# Mean bond lifetime under randomly switching stress: solution key

**Problem.** A Si–H bond at the channel interface of a model logic transistor sees two stress states. In state 1 (gate active) it breaks at rate $k_1$, in state 2 (gate idle) at rate $k_2$. The stress leaves either state for the other at rate $s$. All events are memoryless, breaking is permanent, all three rates are positive, and the bond starts in either state with probability 1/2. Find the mean lifetime $T$, its limits with leading corrections, and its crossovers.

**Conventions.** $K=(k_1+k_2)/2$ is the mean breaking rate and $P=k_1k_2$. Italic $s$ is the switching rate; upright s is the second.

## (a) The lifetime [4 marks]

Let $T_i$ be the mean remaining lifetime from state $i$. The mean wait in state 1 is $1/(k_1+s)$, and it ends in a switch with probability $s/(k_1+s)$. The same argument holds for state 2, so

$$(k_1+s)T_1=1+sT_2,\qquad (k_2+s)T_2=1+sT_1 .$$

The solution is

$$T_1=\frac{k_2+2s}{k_1k_2+s(k_1+k_2)},\qquad T_2=\frac{k_1+2s}{k_1k_2+s(k_1+k_2)} .$$

Averaging over the two starts gives

$$\boxed{T=\frac{k_1+k_2+4s}{2[k_1k_2+s(k_1+k_2)]}=\frac{K+2s}{P+2Ks}}$$

## (b) Dimensional analysis [3 marks]

Three rates share one dimension, so $KT$ depends on two pure numbers. Take $\sigma=s/K$ and the contrast $\delta=|k_1-k_2|/(k_1+k_2)$, with $0\le\delta<1$. Since $P=K^2(1-\delta^2)$,

$$KT=\frac{1+2\sigma}{1-\delta^2+2\sigma}=1+\frac{\delta^2}{1-\delta^2+2\sigma}.$$

Multiplying all three rates by $\lambda$ divides $T$ by $\lambda$. Without contrast, $T=1/K$ for every $s$.

## (c) Slow and fast switching [4 marks]

Define

$$T_0=\frac{K}{P}=\frac12\left(\frac1{k_1}+\frac1{k_2}\right),\qquad T_\infty=\frac1K=\frac{2}{k_1+k_2},\qquad s_1=\frac{P}{2K}=\frac{k_1k_2}{k_1+k_2}.$$

The boxed result then becomes

$$T=T_\infty+\frac{T_0-T_\infty}{1+s/s_1}.$$

For $k_1\ne k_2$ we have $T_0>T_\infty$, so $T$ falls steadily from $T_0$ to $T_\infty$ as $s$ grows. Expanding the fraction gives both leading corrections:

$$s\ll s_1:\quad T\simeq T_0-\frac{(k_1-k_2)^2}{2k_1^2k_2^2}\,s,$$

$$s\gg s_1:\quad T\simeq T_\infty+\frac{(k_1-k_2)^2}{2(k_1+k_2)^2}\,\frac1s .$$

Slow switching averages the lifetimes; fast switching averages the rates.

## (d) Crossovers in the switching rate [4 marks]

With $s_2=K/2=(k_1+k_2)/4$, the boxed result also reads

$$2sT=\frac{1+s/s_2}{1+s_1/s}.$$

If $k_1\gg k_2$, then $s_2\gg s_1$, and an intermediate regime opens:

$$s_1\ll s\ll s_2:\quad T\simeq\frac1{2s}\left(1+\frac{s}{s_2}-\frac{s_1}{s}\right).$$

Here the half of the bonds that start idle wait a mean time $1/s$ for the first active period, and this wait sets $T$. The line $1/(2s)$ meets $T_0$ at $s_1$ and $T_\infty$ at $s_2$, which are therefore the two crossovers.

The logarithmic slope is

$$\frac{d\ln T}{d\ln s}=-\frac{K^2-P}{K^2+P+2Ks+KP/(2s)} .$$

For $k_1\neq k_2$ it is steepest where the last two terms of the denominator are equal, at $s_*=\sqrt P/2=\sqrt{s_1s_2}$. Its value there is

$$-\left(\frac{\sqrt{k_1}-\sqrt{k_2}}{\sqrt{k_1}+\sqrt{k_2}}\right)^2 .$$

Substitution of the three rates gives three means of $T_0$ and $T_\infty$:

- at $s_1$, the arithmetic mean $(T_0+T_\infty)/2$;
- at $s_*$, the geometric mean $\sqrt{T_0T_\infty}=1/\sqrt{k_1k_2}$;
- at $s_2$, the harmonic mean $2/(1/T_0+1/T_\infty)$.

## (e) Contrast and single breaking rates [5 marks]

**Small contrast**, at fixed $K$ and $s$:

$$T\simeq\frac1K\left(1+\frac{\delta^2}{1+2\sigma}\right).$$

The correction is quadratic because exchanging the two states leaves $T$ unchanged.

**Large contrast**, with $\varepsilon=1-\delta^2\ll2\sigma$:

$$T\simeq\frac1K+\frac1{2s}-\frac{\varepsilon(1+2\sigma)}{4K\sigma^2}.$$

The crossover in contrast lies at $\varepsilon=2\sigma$, which is $s=s_1$ again.

**One breaking rate.** At fixed $k_2$ and $s$, division in $k_1$ gives

$$T=L+\frac{C}{k_1+k_c},$$

$$L=\frac1{2(k_2+s)},\qquad C=\frac{(k_2+2s)^2}{2(k_2+s)^2},\qquad k_c=\frac{sk_2}{s+k_2}.$$

Hence

$$k_1\ll k_c:\quad T\simeq\frac1{2s}+\frac2{k_2}-\frac{(k_2+2s)^2}{2s^2k_2^2}\,k_1,$$

$$k_1\gg k_c:\quad T\simeq L+\frac{C}{k_1}.$$

The part of $T$ above $L$ halves between $k_1=0$ and $k_1=k_c$. The term $C/k_1$ drops to $L$ at a second crossover, $k_d=C/L=(k_2+2s)^2/(k_2+s)$. Beyond it, bonds that start active break almost at once, and $T$ is set by those that start idle. Exchanging the labels 1 and 2 gives the regimes of $k_2$.

## (f) Numbers for the logic transistor [4 marks]

The model takes assumed breaking rates $k_1=$ 10⁻⁶ s⁻¹ and $k_2=$ 10⁻⁹ s⁻¹, and an assumed gate switching rate $s=$ 10⁸ s⁻¹. All lifetimes below belong to this model.

The mean lifetime $T$ is plotted against the switching rate $s$, with the breaking rates held at $k_1=$ 10⁻⁶ s⁻¹ and $k_2=$ 10⁻⁹ s⁻¹. It falls from $T_0$ to $T_\infty$ and comes close to the line $1/(2s)$ in the middle of the range between $s_1$ and $s_2$, where that line meets the two limits.

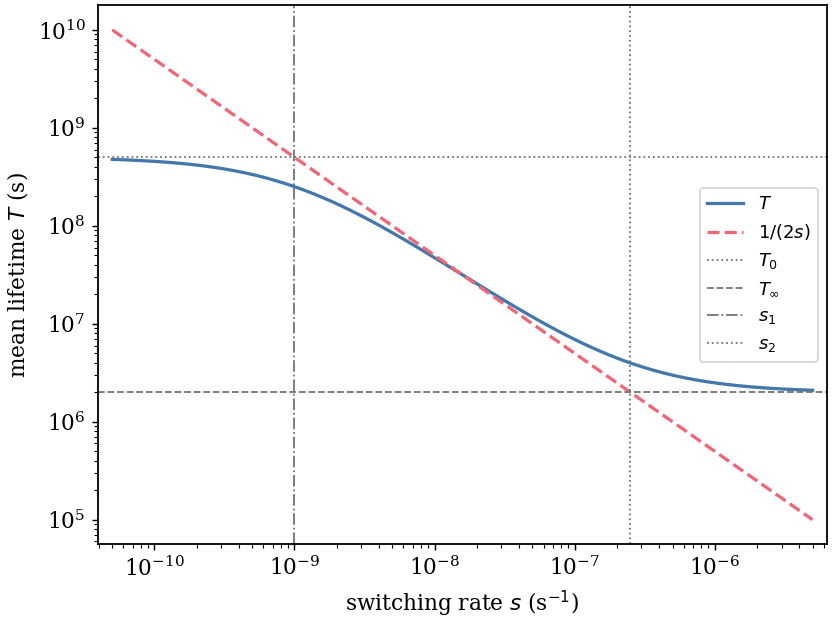

The limits are $T_0=$ 5.00 × 10⁸ s and $T_\infty=$ 2.00 × 10⁶ s, with ratio 251. The steepest logarithmic slope is −0.881.

The table evaluates the boxed result at the crossovers, at the gate rate, and at two further switching rates chosen to test the expansions in (c).

| Switching rate (s⁻¹) | $T$ (s) | Comparison | Its value (s) |
|---|---|---|---|
| 10⁻¹¹ | 4.96 × 10⁸ | slow expansion | 4.96 × 10⁸ |
| $s_1=$ 9.99 × 10⁻¹⁰ | 2.51 × 10⁸ | arithmetic mean | 2.51 × 10⁸ |
| $s_*=$ 1.58 × 10⁻⁸ | 3.16 × 10⁷ | geometric mean | 3.16 × 10⁷ |
| $s_2=$ 2.50 × 10⁻⁷ | 3.98 × 10⁶ | harmonic mean | 3.98 × 10⁶ |
| 10⁻⁵ | 2.05 × 10⁶ | fast expansion | 2.05 × 10⁶ |
| 10⁸ | 2.00 × 10⁶ | $T_\infty$ | 2.00 × 10⁶ |

At the gate rate, the fractional excess of $T$ over $T_\infty$ is

$$\frac{T_0/T_\infty-1}{1+s/s_1},$$

which equals 2.49 × 10⁻¹⁵. The bond therefore responds to the mean breaking rate $K$. Using the mean of the two static lifetimes instead would overestimate $T$ by a factor of 251.

For the active breaking rate, the crossovers at this $s$ are $k_c=$ 1.00 × 10⁻⁹ s⁻¹ and $k_d=$ 4.00 × 10⁸ s⁻¹. The assumed $k_1$ lies between them, so $C/k_1$ dominates. Since $s\gg k_2$ makes $C\simeq2$, the lifetime is $T\simeq2/k_1=$ 2.00 × 10⁶ s: the bond ages during the active half of the time.